Dear colleague,

For your TiN barrier, the surface-energy formulas can be tested against a model with a closed solution. I assume straight paths, one elastic Coulomb collision with a heavier nucleus, continuous energy loss without spread, no beam attenuation and a sharp detector.

**The surface result.** Let $N$ count TiN formula units per volume and $\varepsilon(E)$ be the stopping cross section per formula unit. The angles $\theta_1,\theta_2$ of the incoming and outgoing paths are measured from the surface normal. To first order in depth $x$, the inward loss $Nx\,\varepsilon(E_0)/\cos\theta_1$ is multiplied by the kinematic factor $K$, and the outward loss is added:

$$KE_0-E_1=[\varepsilon]Nx,\qquad [\varepsilon]=\frac{K\varepsilon(E_0)}{\cos\theta_1}+\frac{\varepsilon(KE_0)}{\cos\theta_2}.$$

A narrow channel $\delta E$ holds $\delta E/[\varepsilon]$ formula units per surface area, each with one Ti and one N. The beam meets $1/\cos\theta_1$ times as many, so each element gives

$$H_0=\frac{Q\Omega\,\sigma(E_0)\,\delta E}{[\varepsilon]\cos\theta_1}$$

for $Q$ ions and a small solid angle $\Omega$.

**Dimensionless form.** Let the outgoing path retrace the incoming one, so $\theta_1=\theta_2=\varphi$, and assume $\varepsilon\propto E^{-p}$ with $p>0$. With $\mu=m_{\rm He}/M<1$, $q=1+p$ and vacuum permittivity $\epsilon_v$,

$$K=\left(\frac{1-\mu}{1+\mu}\right)^2,\quad \sigma=\left(\frac{Z_1Z_2e^2}{4\pi\epsilon_v\,(4E_0)}\right)^2(1-\mu^2)^2,$$

$$\tau=\frac{Nx\,\varepsilon(E_0)}{E_0\cos\varphi},\quad g=K+K^{-p}.$$

Then $[\varepsilon]=g\,\varepsilon(E_0)/\cos\varphi$. Integrating the loss along both paths gives

$$\frac{E_1}{KE_0}=w^{1/q},\quad \frac{H}{H_0}=(1-q\tau)^{-2/q}w^{p/q},\quad w=1-\frac{\tau}{\tau_*},\quad \tau_*=\frac{K}{qg}.$$

The height combines $\sigma\propto E^{-2}$ with $|dE_1/d\tau|=gE_0w^{-p/q}$.

**Regimes**

- **Depth.** For small $\tau$, the loss is $E_0g\tau\left[1+\frac{1}{2}\,pg\tau/K\right]$ and $H/H_0=1+(2-pg/K)\tau$. Near $\tau_*$, the loss is $KE_0(1-w^{1/q})$ and $H/H_0=(1+K^q)^{2/q}w^{p/q}[1-(2/q)K^qw]$. The linear loss reaches $KE_0$ at $q\tau_*$, beyond the endpoint, so $\tau_*$ bounds the regimes.
- **Beam energy.** At fixed $x$, $\tau\propto E_0^{-q}$, $[\varepsilon]\propto E_0^{-p}$ and $H_0\propto E_0^{p-2}$. The endpoint is at $E_*=E_0(\tau/\tau_*)^{1/q}$. Far above it, the relative loss correction is $(p/2q)(E_*/E_0)^q$; near it, the $w$ forms apply.
- **Tilt.** $1/\cos\varphi$ is $1+\varphi^2/2$ near normal and $(1+\delta^2/6)/\delta$ at $\varphi=\pi/2-\delta$. The leading forms cross at $\varphi=$ 32.7°. $H_0$ is independent of tilt.
- **Mass.** At fixed $Z_2$, $H_0\propto(1-\mu^2)^2/g$. This is $[1+2(1-p)\mu]/2$ for small $\mu$ and $4\delta^2(\delta/2)^{2p}[1-(1-p)\delta]$ for $\mu=1-\delta$. The leading forms cross at $\delta=2^{1-5/(2q)}$.
- **Stopping exponent.** $g$ is $1+K+p\ln(1/K)$ for small $p$ and $K^{-p}(1+K^q)$ for large $p$. The leading forms cross at $p=\ln(1+K)/\ln(1/K)$.

**Your setting.** Take 1.5 MeV He at normal incidence, $x=$ 50 nm, $Q=$ 10¹⁴, $\Omega=$ 0.001 sr and $\delta E=$ 5 keV. The He, Ti and N masses are 4.003, 47.867 and 14.007 amu. I assume $p=$ 0.25, $\varepsilon(E_0)=$ 12 eV nm² and $N=$ 50 nm⁻³; the results are the model's.

| | Ti | N |
|---|---:|---:|
| $KE_0$ (MeV) | 1.07 | 0.463 |
| $[\varepsilon]N$ (eV/nm) | 1080 | 990 |
| $H_0$ (counts) | 2540 | 240 |
| depth for 1% loss correction (nm) | 79.3 | 37.4 |
| endpoint depth (nm) | 793 | 374 |
| $E_*$ at 50 nm (MeV) | 0.164 | 0.300 |

At 50 nm the linear scale meets the 1% tolerance for Ti and misses it for N: use the closed form for N. The Ti signal reaches the N front at

$$x=\frac{E_0}{N\varepsilon(E_0)}\frac{K_{\rm Ti}}{qg_{\rm Ti}}\left[1-\left(\frac{K_{\rm N}}{K_{\rm Ti}}\right)^q\right],$$

which is 516 nm, so your two elemental signals are separate.

How deep can you trust the linear depth scale for each element? The curves show by what percentage the closed-form energy loss exceeds the linear one, for 1.5 MeV He at normal incidence with $p=$ 0.25, $\varepsilon(E_0)=$ 12 eV nm² and $N=$ 50 nm⁻³. The N curve crosses the 1% tolerance before your depth of 50 nm, the Ti curve only beyond it.

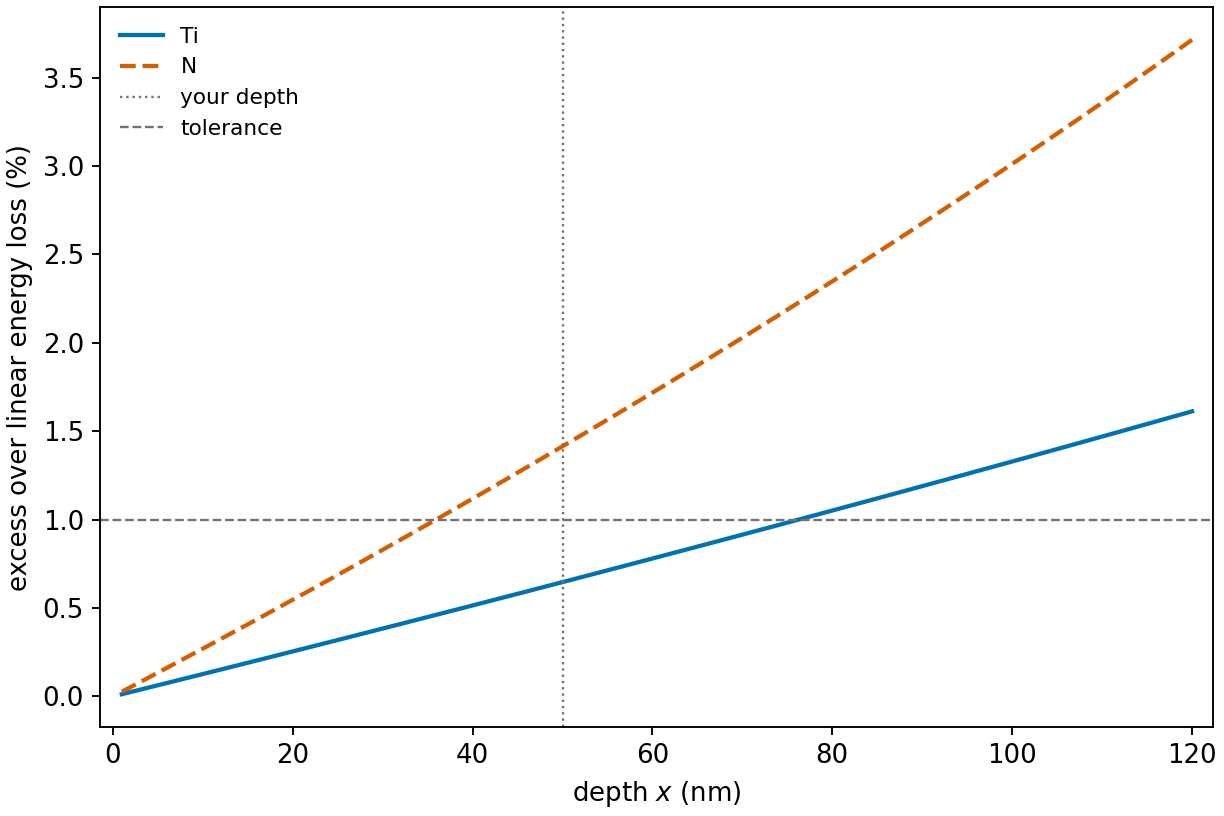

